**Subject: Plasmon-band strength for the 3 fs test**

Hi Nilufar,

Of the four settings you have prepared for the model level, run $g=0.1$ Ha. You need a population lifetime of at least 3 fs and as much population as possible left at 3 fs. In panel (b), go by the black dots: the full width of the spectral peak is the population's decay rate. Two of the four settings clear the dotted line, and panel (c) decides between them.

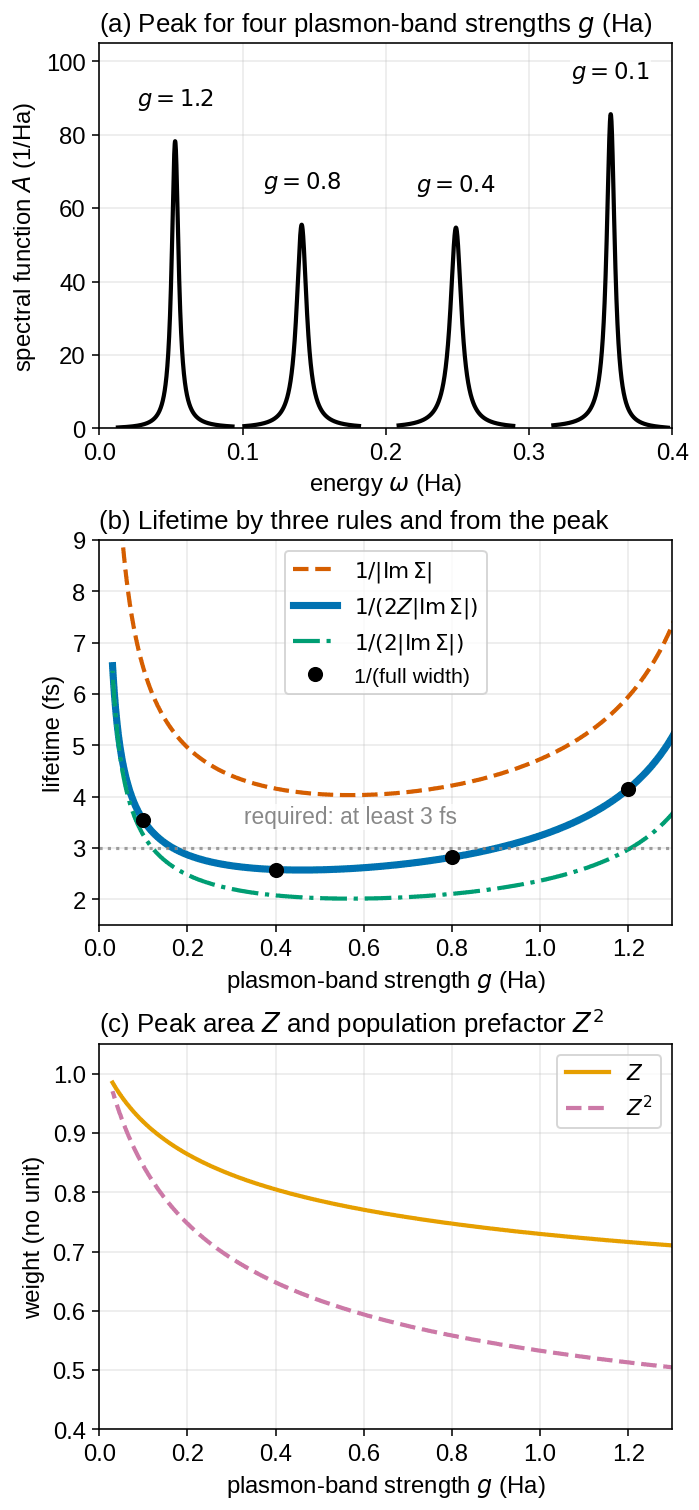

The other survivor lives longer, but it starts its exponential decay from a lower level. That level is $Z^2$, where $Z$ is the peak area. With $\tau$ the lifetime, the exponential part left at $t=3$ fs is $Z^2e^{-t/\tau}$:

- $g=0.1$ Ha: $0.84\,e^{-3/3.54}\approx0.36$
- the other survivor: $0.51\,e^{-3/4.15}\approx0.25$

So the shorter-lived setting leaves you more at 3 fs. The longer lifetime would win only at much later times, beyond about 12 fs.

Don't select by the orange curve: it would pass all four settings. And please don't carry the value over to a real material: the model's parameters are round numbers, not fitted to one.

Best,
Tomasz